\section*{Crossover from a void to a perfect vacancy loop}

\subsection*{Problem}

In irradiated interconnect metal, $n$ vacancies form either a spherical void or a circular perfect dislocation loop. Find the $n$ at which the two clusters have equal energy, and decide which has the lower energy on each side. Evaluate the result for a model fcc metal with the elastic constants of Cu.

\textbf{Conventions.} $\Omega$ is the atomic volume, $\gamma_s$ the surface energy per area, $\mu$ the shear modulus and $\nu$ Poisson's ratio. The void has radius $r$. The loop has radius $R$ and a Burgers vector of length $b$ normal to its plane, so it is pure edge. Each vacancy contributes the volume $\Omega$:
\begin{equation}
n\Omega=\frac{4\pi}{3}r^3=\pi R^2 b .
\label{vol}
\end{equation}
The core length $\rho$ is defined by a straight dipole: two antiparallel edge lines a distance $d\gg\rho$ apart, with Burgers vector normal to their common plane, have the energy per length
\begin{equation}
\frac{E_{\rm dip}}{\ell}=\frac{\mu b^2}{2\pi(1-\nu)}\ln\frac{e\,d}{2\rho},
\label{dip}
\end{equation}
core energy included. Here $e$ is the base of natural logarithms. Loop energies are leading expressions for $R\gg\rho$, and
\begin{equation}
L_g=\ln\frac{4R}{\rho}-1 .
\end{equation}

\subsection*{Derivation 1: surface area and line integral}

\textbf{Void.} From (\ref{vol}), $r=(3n\Omega/4\pi)^{1/3}$. The area times $\gamma_s$ is
\begin{equation}
E_v=4\pi r^2\gamma_s=(36\pi)^{1/3}\gamma_s (n\Omega)^{2/3}.
\label{void}
\end{equation}

\textbf{Loop.} Blin's formula gives the elastic energy of a dislocation in an infinite isotropic medium. Where $\mathbf b$ is perpendicular to every line element it reduces to
\begin{equation}
E_l=\frac{\mu}{8\pi(1-\nu)}\oint\!\oint
(\mathbf b\times d\mathbf l)\cdot\frac{\mathbf 1-\hat{\mathbf D}\hat{\mathbf D}}{D}\cdot(\mathbf b\times d\mathbf l'),
\label{blin}
\end{equation}
where $\mathbf D$ joins the two elements. Pairs on the same line closer than an arc length $\lambda$ are left out.

The dipole fixes $\lambda$. For an element in the middle of lines of half-length $L\gg d$, the self terms of both lines and the two cross terms give
\begin{equation}
\frac{E_{\rm dip}}{\ell}=\frac{\mu b^2}{8\pi(1-\nu)}\left[4\int_\lambda^L\frac{ds}{s}-4\int_0^L\frac{s^2\,ds}{(s^2+d^2)^{3/2}}\right].
\end{equation}
The second integral tends to $\ln(2L/d)-1$. The bracket is therefore $4[\ln(d/2\lambda)+1]$, and comparison with (\ref{dip}) gives $\lambda=\rho$.

On the circle, let two elements be separated by the angle $\phi$. Then $D=2R\sin(\phi/2)$. The vectors $\mathbf b\times d\mathbf l$ are radial, and the projection of one radial unit vector on the other through $\mathbf 1-\hat{\mathbf D}\hat{\mathbf D}$ is
\begin{equation}
\cos\phi+\sin^2\frac{\phi}{2}=\cos^2\frac{\phi}{2}.
\end{equation}
One angular integration gives $2\pi$. With $u=\phi/2$,
\begin{equation}
E_l=\frac{\mu b^2R}{4(1-\nu)}\int_{\rho/2R}^{\pi-\rho/2R}\frac{\cos^2u}{\sin u}\,du .
\end{equation}
An antiderivative is $\ln\tan(u/2)+\cos u$, so for $\rho/R\to0$ the integral approaches $2[\ln(4R/\rho)-1]$. Hence
\begin{equation}
E_l=\frac{\mu b^2R}{2(1-\nu)}L_g
=\frac{\mu b^{3/2}L_g}{2(1-\nu)\pi^{1/2}}(n\Omega)^{1/2},
\label{loop}
\end{equation}
where $R=(n\Omega/\pi b)^{1/2}$ was inserted.

\textbf{Equality.} Setting (\ref{void}) equal to (\ref{loop}) and dividing by $(n\Omega)^{1/2}$ gives
\begin{equation}
\boxed{(n\Omega)^{1/6}=A L_g,\qquad
A=\frac{\mu b^{3/2}}{2(1-\nu)\pi^{1/2}(36\pi)^{1/3}\gamma_s}}
\label{result}
\end{equation}
Since $L_g$ contains $R$, this is an implicit equation for $n$.

\textbf{Order of the energies.} The ratio is $E_l/E_v=A L_g/(n\Omega)^{1/6}$. Because $R\propto n^{1/2}$, $dL_g/d\ln n=1/2$, and
\begin{equation}
\frac{d\ln(E_l/E_v)}{d\ln n}=\frac{1}{2L_g}-\frac16=\frac{3-L_g}{6L_g}.
\label{slope}
\end{equation}
For $L_g>0$ the ratio rises up to $L_g=3$ and falls beyond it. The change from void to loop with growing $n$ is therefore the root with $L_g>3$. Just below it the void has the lower energy; above it the loop does.

To locate the roots, insert $R=(AL_g)^3/(\pi b)^{1/2}$ in the definition of $L_g$:
\begin{equation}
L_g-3\ln L_g=\ln Q,\qquad Q=\frac{4A^3}{e\rho(\pi b)^{1/2}} .
\label{roots}
\end{equation}
The left side has its minimum $3-3\ln3$ at $L_g=3$. Two roots exist when $\ln Q>3-3\ln3$, and between them the void has the lower energy.

\subsection*{Derivation 2: Laplace work and elastic waves on the loop plane}

\textbf{Void.} By the Young--Laplace law, a cavity of radius $s$ is enlarged reversibly against the pressure $2\gamma_s/s$. Growth from zero radius costs
\begin{equation}
E_v=\int_0^r\frac{2\gamma_s}{s}\,4\pi s^2\,ds=4\pi\gamma_s r^2 .
\label{lap}
\end{equation}

\textbf{Response of the plane.} Let the normal displacement jump by $\Delta\cos kx$ across $z=0$. In $z>0$ the field
\begin{align}
2\mu u_x&=fk(kz-1+2\nu)e^{-kz}\sin kx,\\
2\mu u_z&=fk(2-2\nu+kz)e^{-kz}\cos kx
\end{align}
satisfies the equilibrium equations and has no shear traction on $z=0$. The field in $z<0$ is its mirror image. At the plane,
\begin{equation}
\Delta=\frac{2(1-\nu)kf}{\mu},\qquad
\sigma_{zz}=-k^2f\cos kx=-\frac{\mu k}{2(1-\nu)}\Delta\cos kx .
\end{equation}

The work of creating a jump $\Delta(\mathbf x)$ is $-\frac12\int\sigma_{zz}\Delta\,dA$. With the Fourier transform $\tilde\Delta(\mathbf k)=\int\Delta(\mathbf x)e^{-i\mathbf k\cdot\mathbf x}dA$, Parseval's theorem gives
\begin{equation}
E=\frac{\mu}{4(1-\nu)}\int\frac{d^2k}{(2\pi)^2}\,k\,|\tilde\Delta(\mathbf k)|^2e^{-k\varepsilon}.
\label{spec}
\end{equation}
The factor $e^{-k\varepsilon}$ spreads the step at the dislocation line over a length of order $\varepsilon$. The energy is quadratic in the jump, so the sign of the jump for a vacancy loop does not enter.

\textbf{Calibration.} A ribbon of width $d$ with jump $b$ is the dipole of (\ref{dip}). Its one-dimensional transform is $2b\sin(kd/2)/k$, and
\begin{equation}
\frac{E_{\rm dip}}{\ell}=\frac{\mu b^2}{\pi(1-\nu)}\int_0^\infty\frac{\sin^2(kd/2)}{k}e^{-k\varepsilon}dk
=\frac{\mu b^2}{4\pi(1-\nu)}\ln\left(1+\frac{d^2}{\varepsilon^2}\right).
\end{equation}
For $d\gg\varepsilon$ this is $\mu b^2\ln(d/\varepsilon)/[2\pi(1-\nu)]$. Comparison with (\ref{dip}) gives $\varepsilon=2\rho/e$.

\textbf{Loop.} A disk with jump $b$ has $\tilde\Delta=2\pi RbJ_1(kR)/k$. With $t=kR$ and $\eta=\varepsilon/R$,
\begin{equation}
E_l=\frac{\pi\mu b^2R}{2(1-\nu)}I(\eta),\qquad I(\eta)=\int_0^\infty J_1^2(t)e^{-\eta t}dt .
\end{equation}
Neumann's addition theorem states
\begin{equation}
J_0\!\left(2t\sin\frac{\phi}{2}\right)=J_0^2(t)+2\sum_{m\ge1}J_m^2(t)\cos m\phi .
\end{equation}
Projection on $\cos\phi$ isolates $J_1^2$. The Laplace transform of $J_0(at)$ is $(\eta^2+a^2)^{-1/2}$, so
\begin{equation}
I(\eta)=\frac1\pi\int_0^\pi\frac{\cos\phi\,d\phi}{\sqrt{\eta^2+4\sin^2(\phi/2)}}
=\frac1\pi\int_0^{\pi/2}\frac{1-2\sin^2u}{\sqrt{\delta^2+\sin^2u}}\,du,
\end{equation}
with $\delta=\eta/2$. For $\delta\to0$ the term with $2\sin^2u$ contributes $-2$ to the last integral. In the other term write $1=\cos u+(1-\cos u)$. The first part gives $\operatorname{arsinh}(1/\delta)\to\ln(2/\delta)$, and the second gives $\int_0^{\pi/2}\tan(u/2)\,du=\ln2$. Thus
\begin{equation}
\pi I\to\ln\frac{8R}{\varepsilon}-2=\ln\frac{4R}{\rho}-1=L_g,
\qquad E_l=\frac{\mu b^2R}{2(1-\nu)}L_g .
\label{loop2}
\end{equation}

\textbf{Equality.} Insert $R=\left(\frac43\,r^3/b\right)^{1/2}$ from (\ref{vol}) in (\ref{loop2}), and equate with (\ref{lap}):
\begin{equation}
r^{1/2}=\frac{\mu b^{3/2}L_g}{4\sqrt3\,\pi(1-\nu)\gamma_s}.
\end{equation}
Multiplication by $(4\pi/3)^{1/6}$ turns the left side into $(n\Omega)^{1/6}$. Since
\begin{equation}
\frac{(4\pi/3)^{1/6}}{4\sqrt3\,\pi}=\frac{1}{2\pi^{1/2}(36\pi)^{1/3}},
\end{equation}
the result is (\ref{result}).

\textbf{Order of the energies.} The cost of one further vacancy, with $n$ treated as continuous, is
\begin{equation}
\frac{dE_v}{dn}=\frac{2E_v}{3n},\qquad
\frac{dE_l}{dn}=\frac{E_l}{2n}\left(1+\frac1{L_g}\right).
\end{equation}
At equal energies the void's cost is the larger one when $L_g>3$. At that root the void energy thus passes from below to above the loop energy.

\subsection*{What each route assumes}

\textbf{Both routes.} The medium is infinite, linear and isotropic. The void is an empty sphere with a constant, isotropic $\gamma_s$, and its elastic energy is set to zero. The loop is circular, perfect and pure edge, with $R\gg\rho$. Both clusters contain the same $n$, each vacancy contributes $\Omega$, and energies are compared without entropy or applied stress. The core is described by the same $\rho$ on a straight and on a curved line.

\textbf{Derivation 1.} It takes Blin's line integral as given and represents the core by excluding neighbouring line elements. The void energy is area times $\gamma_s$.

\textbf{Derivation 2.} It takes the equations of linear elasticity and superposes their solutions on the loop plane. The core is a spread displacement step. The void energy is reversible work, which takes the Young--Laplace law as given down to zero radius.

\subsection*{Numerical evaluation}

The compiled room-temperature constants of Cu are $C_{11}=168.3$ GPa, $C_{12}=121.2$ GPa and $C_{44}=75.7$ GPa (listed by D. N. Blaschke). The isotropic model uses their Voigt averages:
\begin{equation}
\kappa=\frac{C_{11}+2C_{12}}{3},\quad
\mu=\frac{C_{11}-C_{12}+3C_{44}}{5},\quad
\nu=\frac{3\kappa-2\mu}{2(3\kappa+\mu)} .
\end{equation}
They give $\mu=54.8$ GPa and $\nu=0.323$. The other parameters of the model are assumed: $b=0.25$ nm, $\gamma_s=1.5$ J/m$^2$ and $\rho=0.06$ nm. For the perfect fcc Burgers vector, half a face diagonal, $\Omega=b^3/\sqrt2$.

Equation (\ref{roots}) has $\ln Q=0.526$, which exceeds the minimum −0.296 of the left side, so two roots exist. The larger root is $L_g=5.80$, and (\ref{result}) gives
\begin{equation}
n_*=\frac{(AL_g)^6}{\Omega}=12.9\ \text{thousand vacancies}.
\end{equation}
At this size the void radius is 3.24 nm, the loop radius is 13.5 nm, and each cluster has the energy 1.23 keV.

The ratio $E_l/E_v$ is 1.06 at $n_*/2$ and 0.944 at $2n_*$. The void has the lower energy at the smaller size and the loop at the larger.

The loop energy is compared with the void energy through the ratio $E_l/E_v$, plotted against $n$ at fixed $b=0.25$ nm, $\gamma_s=1.5$ J/m$^2$ and $\rho=0.06$ nm, with the Voigt averages for $\mu$ and $\nu$. The ratio falls throughout the plotted range and passes through 1 at $n_*$, where the void gives way to the loop as the cluster of lower energy.

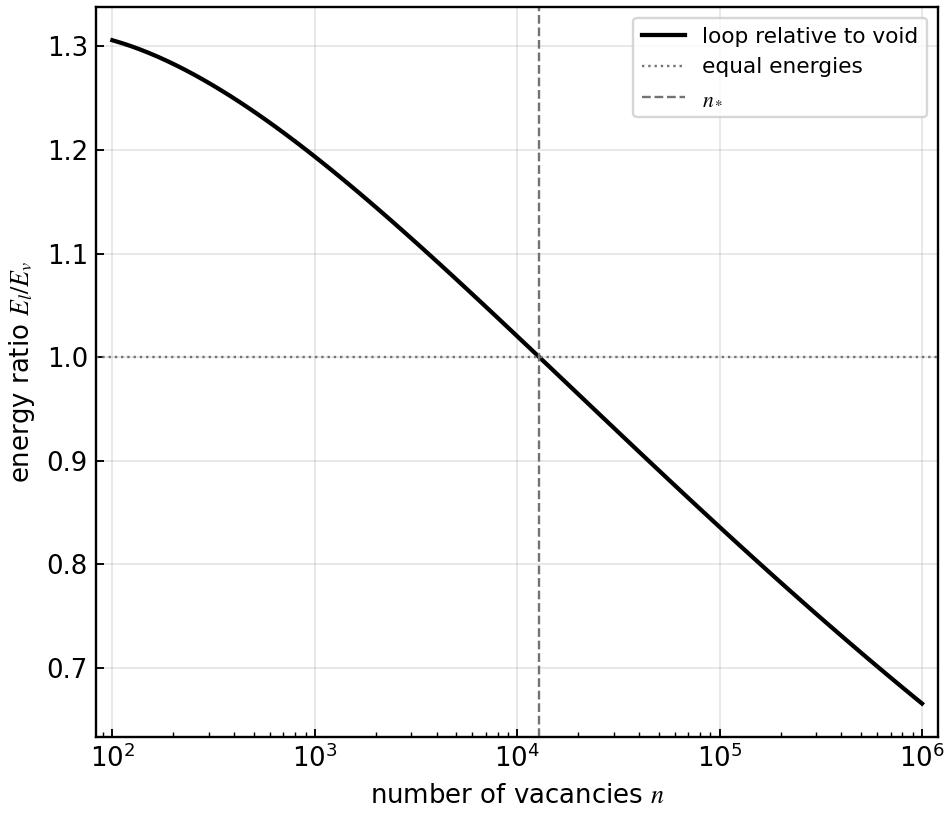

The other root has $L_g=1.29$ and $R/\rho=2.47$. Its radius is smaller than $b$, and it does not meet the premise $R\gg\rho$, so it is discarded. Within the range of the loop formula, the void of this model metal is favoured below $n_*$ and the perfect loop above it. The value of $n_*$ belongs to the model, since it rests on the assumed $b$, $\gamma_s$ and $\rho$.